HOT-CARRIER BOND BREAKING: ISOTOPE RATIO FOR SINGLE-CARRIER DISSOCIATION WITH QUENCHING

Premises and notation

The model system is a Si–H or Si–D bond at the silicon–oxide interface of a transistor. The coordinate z is the stretch of the bond, with z = 0 at the minimum of the ground-state potential V_g(z). The silicon atom is held fixed, so the moving mass M is that of the hydrogen isotope, M_H or M_D.

At t = 0 one carrier lifts the bond to a repulsive potential V_e(z). The isotope then starts at z = 0, at rest, and moves classically along z. For z > 0, V_e falls strictly and V_g rises strictly. Both are smooth, both have finite limits at large z, and V_e has a non-zero slope at z = 0. The potentials are the same for H and D.

Quenching returns the bond from V_e to V_g at a constant rate Γ, equal for both isotopes. It leaves position and velocity unchanged, and the electrons take up the difference V_e − V_g. No other energy loss occurs. The yield Y is the probability of escape per excitation.

PROBLEM 1. Survival against quenching

(a) Find the probability S(t) that the bond is still excited at time t.
(b) Suppose that quenching before a time t_c leads to recapture and quenching after t_c leads to escape. Find Y.

Solution

(a) In a short interval dt an excited bond is quenched with probability Γ dt. Hence dS/dt = −ΓS with S(0) = 1, and

S(t) = exp(−Γt).

(b) The quenching time has the probability density ΓS(t). Escape requires a quenching time later than t_c:

Y = ∫ from t_c to ∞ of Γ exp(−Γt) dt = exp(−Γt_c).

The mean number of quenching events that the rate Γ would produce during t_c is Γt_c = ln(1/Y). Quenching is called weak here when Γt_c < 1.

PROBLEM 2. The point of no return

(a) Show that there is one critical stretch z_c that separates recapture from escape, and that it does not depend on M.
(b) Find z_c for the model potentials

V_g(z) = D[1 − exp(−z/a)]²,
V_e(z) = V_0 + A exp(−z/a),

where V_0 is a constant and A, D and a are positive. Evaluate it for the assumed parameters A = 4 eV, D = 3 eV and a = 0.5 Å.

Solution

(a) Energy conservation on V_e gives the kinetic energy at stretch z:

K(z) = V_e(0) − V_e(z).

Directly after quenching at z, the energy on the ground-state potential is

E(z) = V_e(0) − V_e(z) + V_g(z).

At z = 0 this equals V_g(0), which lies below the dissociation limit V_g(∞). For large z it tends to V_g(∞) + V_e(0) − V_e(∞), which lies above that limit. Since −V_e and V_g both rise with z, E(z) rises strictly and crosses V_g(∞) once, at z_c.

Quenching at z < z_c leaves too little energy, and the isotope remains bound. Quenching at z > z_c leaves an outward-moving isotope with enough energy to reach large z. The condition E(z_c) = V_g(∞) contains no mass, so z_c is the same for H and D.

(b) Put s = 1 − exp(−z/a). Then K = As, V_g = Ds² and V_g(∞) = D. The condition becomes

Ds² + As − D = 0.

Its positive root is

s_c = [√(A² + 4D²) − A]/(2D).

The left side of the quadratic is −D at s = 0 and A at s = 1, so s_c lies between 0 and 1. The critical stretch is

z_c = −a ln(1 − s_c).

The assumed parameters give s_c = 0.535 and z_c = 0.383 Å.

PROBLEM 3. Time needed to reach the critical stretch

(a) Show that t_c is proportional to √M for every repulsive potential that meets the premises.
(b) Find t_c for the exponential repulsion of Problem 2 and check the motion with Newton's equation.
(c) Evaluate t_c for M_H = 1.00783 amu and M_D = 2.01410 amu.

Solution

(a) From M(dz/dt)²/2 = V_e(0) − V_e(z), and with outward motion,

t_c = √(M/2) ∫ from 0 to z_c of dz/√[V_e(0) − V_e(z)].

Near z = 0 the difference under the root is proportional to z. The integrand therefore grows as 1/√z, and the integral is finite. Neither the integrand nor the limit z_c contains M. Hence t_c = C√M, with the same constant C for H and D.

(b) For the exponential repulsion the difference is A[1 − exp(−z/a)]. Put w = √[1 − exp(−z/a)], so that

z = −a ln(1 − w²) and dz = 2aw dw/(1 − w²).

The factor w cancels against the root:

t = a√(2M/A) ∫ from 0 to w of dw′/(1 − w′²) = a√(2M/A) artanh(w).

At the critical stretch w = √s_c, and therefore

t_c = a√(2M/A) artanh(√s_c).

For the check, solve for the trajectory. With ω = √(A/(2M))/a, the relation w = tanh(ωt) gives exp(−z/a) = 1/cosh²(ωt), or

z(t) = 2a ln cosh(ωt).

Two derivatives give M d²z/dt² = 2aMω²/cosh²(ωt) = (A/a) exp(−z/a). This is the force −dV_e/dz. Also z(0) = 0 and dz/dt = 0 at t = 0, as required.

(c) The model times are t_H = 3.37 fs and t_D = 4.76 fs. Their ratio is √(M_D/M_H) = 1.414.

PROBLEM 4. The isotope ratio

(a) Express Y_H/Y_D through Y_H and the two masses.
(b) Find the first-order form of the ratio for a small quenching loss q = 1 − Y_H, and show on which side of the full ratio it lies.

Solution

(a) Problems 1 and 3 give

Y_H = exp(−ΓC√M_H),
Y_D = exp(−ΓC√M_D).

Write r = √(M_D/M_H). The exponent for D is r times the exponent for H, so

Y_D = (Y_H)^r.

Division gives Y_H/Y_D = (Y_H)^(1 − r), which is

Y_H/Y_D = (1/Y_H)^(√(M_D/M_H) − 1).

The rate Γ and the constant C have dropped out: their product is fixed by Y_H. For Γ > 0 one has Y_H < 1, and since r > 1 the ratio exceeds 1. The heavier isotope spends longer in the region from which quenching recaptures it.

(b) In terms of q the ratio is (1 − q)^(−(r − 1)). Its derivative with respect to q at q = 0 is r − 1, hence

Y_H/Y_D ≈ 1 + (r − 1)q.

The second derivative, (r − 1)r(1 − q)^(−r − 1), is positive for 0 ≤ q < 1. The curve therefore lies above its tangent, and the first-order form underestimates the ratio for every q between 0 and 1.

The plot below shows the full ratio and its first-order form against Y_H, with the masses fixed at the values of Problem 3. The two merge as Y_H approaches 1. Towards small Y_H the full ratio climbs ever more steeply, while the first-order form rises only along a straight line and stays below r = 1.414.

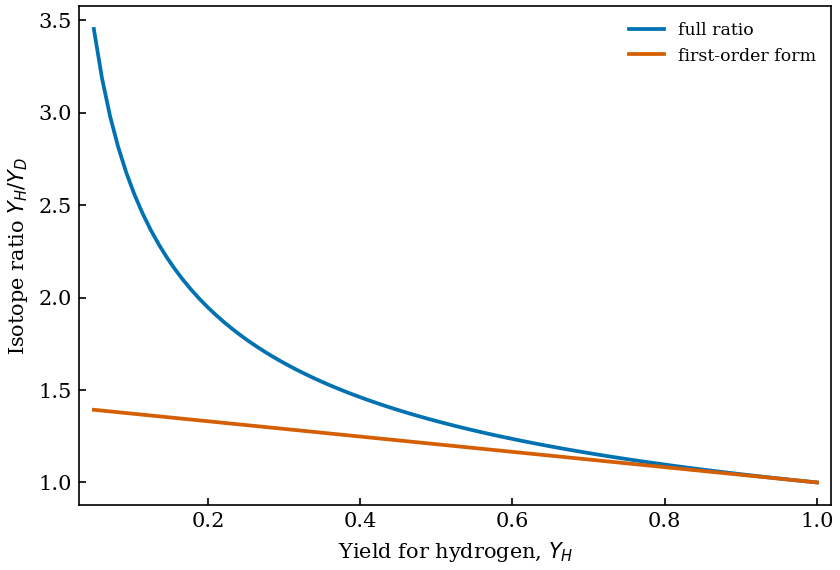

PROBLEM 5. From yield to stress time

Each intact bond is excited at a constant rate k, equal for H and D. An excitation ends before the next one begins, its duration is neglected against 1/k, and broken bonds are not repassivated. Find the stress time t_f after which a fraction f of the bonds is broken, and the ratio of these times for D and H.

Solution

An intact bond breaks at the rate kY. The number N of intact bonds obeys dN/dt = −kYN, so the broken fraction is

f = 1 − exp(−kYt_f).

Solving for the time gives

t_f = ln[1/(1 − f)]/(kY).

At equal f and k the logarithm and k cancel:

t_f(D)/t_f(H) = Y_H/Y_D.

The isotope ratio of the yields is thus also the factor by which deuterium lengthens the stress time to a given broken fraction.

PROBLEM 6. Weakly quenched excitation with Y_H = 0.5

Use the masses of Problem 3.

(a) Confirm that quenching is weak in the sense of Problem 1, and find Y_D and Y_H/Y_D.
(b) Find the excited-state lifetime 1/Γ that produces this Y_H in the model of Problems 2 and 3.
(c) Compare the ratio with its first-order form.
(d) Let the silicon atom, of mass m = 27.97693 amu, recoil freely instead of being held fixed, with the centre of mass at rest. Keep Y_H at the same value by adjusting Γ, and find the new ratio.
(e) For fixed silicon, find the products kt_f for both isotopes at a broken fraction f = 0.1.

Solution

(a) With t_c = t_H, the relation of Problem 1 gives

Γt_H = ln(1/Y_H) = 0.693.

This is below 1, so quenching is weak by the stated criterion. With r = 1.414,

Y_D = (Y_H)^r = 0.375,
Y_H/Y_D = (1/Y_H)^(r − 1) = 1.332.

(b) From Γt_H = ln(1/Y_H),

1/Γ = t_H/ln(1/Y_H) = 4.86 fs.

This lifetime rests on the assumed A, D and a. The ratio in part (a) does not, because Y_H is given.

(c) Here q = 1 − Y_H = 0.500. The first-order form gives

1 + (r − 1)q = 1.207,

which lies below the full ratio, as Problem 4 requires.

(d) The relative motion of two free bodies has the reduced mass μ = Mm/(M + m). The energy condition for z_c is unchanged when K is the relative kinetic energy. The flight time is then proportional to √μ, and r is replaced by

r′ = √(μ_D/μ_H) = √[(M_D/M_H)(M_H + m)/(M_D + m)] = 1.390.

The last factor under the root is below 1 because M_D > M_H, so r′ < r. The new ratio is

(1/Y_H)^(r′ − 1) = 1.310.

Recoil therefore lowers the isotope ratio at fixed Y_H.

(e) Problem 5 gives kt_f = ln[1/(1 − f)]/Y:

for H: kt_f = 0.211,
for D: kt_f = 0.281.

Their quotient is Y_H/Y_D = 1.332. Under the premises with fixed silicon, replacing H by D multiplies the stress time to the same broken fraction by this factor.